Dear colleague,

The plane group of a clock reconstruction of carbon on Ni(100) contains no length, whereas the diffraction intensities derived below depend on two dimensionless ratios; a third enters only through the thermal displacement. I first count the possible groups, then take each ratio to its limits.

## The count has no scale

A plane group is a group of isometries of the plane whose translations form a two-dimensional lattice. Two groups count as one if an affine change of coordinates relates them. In a primitive basis an operation reads $x\mapsto Wx+w(W)$, with $W$ an integer matrix, and $\equiv$ means equality modulo lattice vectors. All lengths have dropped out.

A rotation by $\varphi$ has the integer trace $2\cos\varphi$, so its order $n$ is 1, 2, 3, 4 or 6. Each order occurs without or with reflections, giving ten point groups. An arithmetic class is a point group with its action on the lattice, up to a change of basis.

- Orders 1 and 2 fit the oblique net. For higher orders a shortest lattice vector and its rotated image form a square or hexagonal basis. Pure rotation groups thus give five classes.
- For a reflection $M$ and a lattice vector $v$, the vectors $v\pm Mv$ lie along and across the mirror line. The net is therefore primitive or centred rectangular, and with reflections $n=1$ and $n=2$ give two classes each (pm, cm; p2mm, c2mm).
- Reflections permute the shortest vectors. Hence with reflections $n=4$ and $n=6$ give one class each (p4mm, p6mm), and $n=3$ gives two, with mirror lines along those vectors (p31m) or between them (p3m1).

The five nets carry 13 classes, each with one symmorphic group, $w=0$. Composition and an origin shift $s$ give

$$w(W_1W_2)\equiv w(W_1)+W_1w(W_2),\qquad w(W)\to w(W)+(1-W)s .$$

Write $w=w(M)$. For $n=1$ with a reflection, $M^2=1$ requires $(1+M)w\equiv0$. On the primitive net $M=\mathrm{diag}(1,-1)$, a shift removes $w_2$, and $w_1=0$ or $1/2$ gives pm or pg. On the centred net $M$ swaps the coordinates, so $w\equiv(w_1,-w_1)$, which a shift removes.

For $n>1$ the generating rotation $R$ has $1-R$ invertible, so a shift sets $w(R)=0$; this settles the pure rotation groups. With reflections, $(MR)^2=1$ adds $(1+MR)w\equiv0$. Subtracting the two congruences leaves

$$(1+M)w\equiv0,\qquad(1-R)w\equiv0 .$$

The remaining shifts obey $(1-R)s\equiv0$. Both $w$ and $s$ therefore lie among the $\det(1-R)$ rotation centres of the cell, which number 4, 3, 2, 1 for $n=2,3,4,6$. Trying each centre gives:

| Class | Solutions $w$ | Distinct shifts $(1-M)s$ | Solutions modulo shifts |
|---|---|---|---|
| p2mm | 4 | 1 | 4 |
| c2mm | 2 | 2 | 1 |
| p4mm | 2 | 1 | 2 |
| p31m | 3 | 3 | 1 |
| p3m1 | 1 | 1 | 1 |
| p6mm | 1 | 1 | 1 |

Modulo origin shifts there are thus $13+1+3+1=18$ solutions. In class p2mm, exchanging the axes identifies $w=(1/2,0)$ with $(0,1/2)$; both are p2mg. The solution $(1/2,1/2)$ is p2gg in that class and p4gm in class p4mm. No others merge, because groups within a class differ in their number of true mirror directions: 1 and 0; 2, 1 and 0; 4 and 2. Adding pg, p2mg, p2gg and p4gm to the symmorphic groups gives **17 plane groups**.

## The clock model and its ratios

Take an unreconstructed fcc (100) substrate with atomic spacing $a$ and a square surface cell of side $2a$. Put carbon over the hollows $(0,0)$ and $(1/2,1/2)$. Move each top-layer metal atom by $\delta$, perpendicular to the line joining its two carbon neighbours, to

$$\tfrac14(1-t,\,1+t)\ \text{and its fourfold images},\qquad t=\sqrt2\,\delta/a .$$

The carbon-centred squares turn alternately by $\pm\theta$, with $\tan\theta=t$. The glide $(x,y)\mapsto(x+\tfrac12,\tfrac12-y)$ preserves the structure, so for $0<t<1$ the group is p4gm. At $t=0$ the vector $(1/2,1/2)$ becomes a translation, and the group jumps to p4mm on a cell of half the area.

Temperature $T$ and Debye temperature $\Theta$ bring in a third length, the root-mean-square thermal displacement $\sigma$ along one axis. The two ratios in the intensities are $t$ and $\eta=\delta/(\sqrt2\,\sigma)$; the third, $\tau=T/\Theta$, enters through $\sigma$.

I assume $a$ = 2.5 Å and $\delta$ = 0.4 Å, so the numerical results below belong to the model. Here $t$ = 0.226 and $\theta$ = 12.7°.

## Small and large displacement

The square edge is $a\sqrt{1+t^2}=a(1+t^2/2+\dots)$. The empty hollows become rhombi with short diagonal $\sqrt2\,a(1-t)$. This diagonal becomes the shortest metal distance in the layer beyond $t=2-\sqrt3$, that is $\theta=\pi/12$ or $\delta$ = 0.474 Å. The model lies below this crossover.

Assume single scattering by a perfectly periodic surface, with in-plane momentum transfer $\mathbf Q=(\pi/a)(h,k)$. The glide makes the total amplitude obey $F_{h0}=(-1)^hF_{h0}$. You therefore lose $(h,0)$ for odd $h$, and by rotation $(0,k)$ for odd $k$, at every $t$.

The substrate contributes when both indices are even, and carbon when $h+k$ is even. Spots with odd $h$ and even $k$ thus come from the top metal layer alone. In units of the atomic scattering amplitude, its four atoms sum to

$$S_{hk}=4\cos\frac{\pi(k-th)}2\,\cos\frac{\pi(h+tk)}2 .$$

For these spots, with $p=\pi th/2$ and $q=\pi tk/2$,

$$|S_{hk}|^2=16\cos^2p\,\sin^2q=16q^2\left(1-p^2-\frac{q^2}3+\dots\right),$$

where the expansion needs $|p|,|q|\ll1$. The two limits of the $(1,2)$ spot are

$$|S_{12}|^2\simeq\begin{cases}16\pi^2t^2\left(1-\frac{7\pi^2}{12}t^2\right),&t\ll1,\\[4pt]4\pi^4(1-t)^4\left(1-\frac{5\pi^2}{12}(1-t)^2\right),&1-t\ll1.\end{cases}$$

In the second limit the model's point atoms merge in pairs. Between the limits lies a maximum of $256/27$ at $\sin(\pi t/2)=1/\sqrt3$, or $\delta$ = 0.693 Å.

For the model $|S_{12}|^2$ = 5.99, against 8.09 from the leading small-$t$ term and 5.70 with its correction. If you inverted the purely quadratic law, you would underestimate $\delta$ by 14%.

## Small and large diffraction order

Along a row of fixed odd $h$, the spots with even $k$ sample the curve $|S|^2=16\cos^2p\,\sin^2q$. It grows as $k^2$ for $k\ll1/t$ and first peaks at $k=1/t$, here 4.42. Beyond that it oscillates. A geometric sum gives the mean over $k=2,4,\dots,2N$:

$$\overline{|S|^2}=8\cos^2p\left[1-\frac{\sin(N\pi t)\cos((N+1)\pi t)}{N\sin\pi t}\right].$$

For $N\sin\pi t\gg1$ the mean saturates at $8\cos^2p$, with a correction of order $1/N$.

## Low and high temperature

Assume isotropic harmonic vibrations of atoms of mass $\mu$ with a Debye spectrum, $\hbar\omega_D=k_B\Theta$. Averaging the oscillator variance $(\hbar/2\mu\omega)\coth(\hbar\omega/2k_BT)$ with weight $3\omega^2/\omega_D^3$ gives

$$\frac{\sigma^2}{\sigma_0^2}=1+4\tau^2\int_0^{1/\tau}\frac{x\,dx}{e^x-1},\qquad\sigma_0^2=\frac{3\hbar^2}{4\mu k_B\Theta}.$$

For $\tau\ll1$ the integral tends to $\pi^2/6$, and the ratio becomes $1+2\pi^2\tau^2/3$. For $\tau\gg1$, expanding the integrand gives $4\tau[1+1/(36\tau^2)]$. The leading terms cross at $\tau=1/4$.

I assign to the top layer the bulk nickel value $\Theta$ = 450 K (compiled value, listed by Wikipedia), with $\mu$ = 58.69 amu. The crossover is then at 112.5 K, and $\sigma_0$ = 0.0371 Å. At 300 K, $\sigma$ = 0.0624 Å.

## Static against thermal displacement

For the spots with odd $h$ and even $k$, Gaussian displacements multiply the intensity by the top layer's Debye–Waller factor, so $I_{hk}=|S_{hk}|^2e^{-Q^2\sigma^2}$, with $Q^2\sigma^2=(p^2+q^2)/\eta^2$. At fixed $h$ this is proportional to $\sin^2q\;e^{-q^2/\eta^2}$. Treating $k$ as continuous, the first maximum obeys $q\tan q=\eta^2$. Expanding about $q=0$ and $q=\pi/2$ gives

$$k_{\max}\simeq\begin{cases}\dfrac{a}{\pi\sigma}\left(1-\dfrac{\eta^2}6\right),&\eta\ll1,\\[8pt]\dfrac1t\left(1-\dfrac1{\eta^2}\right),&\eta\gg1.\end{cases}$$

The peak position thus measures the vibration for small $\eta$ and the reconstruction for large $\eta$. The leading terms cross at $\eta=\pi/2$, or $\delta$ = 0.139 Å at 300 K.

The model has $\eta$ = 4.53, on the reconstruction side. The root is $k_{\max}$ = 4.21, and the large-$\eta$ formula gives 4.20. After dividing out the squared atomic amplitude, you would find $I_{1k}$ = 5.81, 12.4, 8.02 and 0.813 for $k=2,4,6,8$: the $(1,4)$ spot is the strongest of these, while the glide keeps $(1,0)$ at zero.

The displacement $\delta$ varies in the plot of $k_{\max}$ below, with $a$ = 2.5 Å and $T$ = 300 K held fixed, so that $\sigma$ = 0.0624 Å. The root leaves the thermal plateau $a/(\pi\sigma)$ = 12.7 and approaches the static limit $1/t$, staying below both leading terms. They cross at $\delta$ = 0.139 Å, and you can see that the model, at 0.4 Å, already lies close to the static limit.

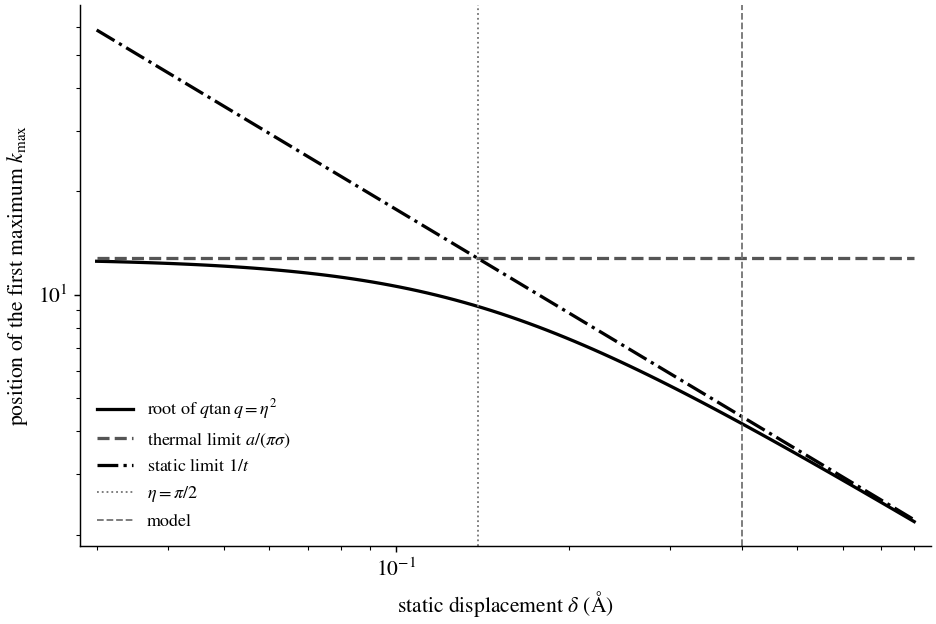

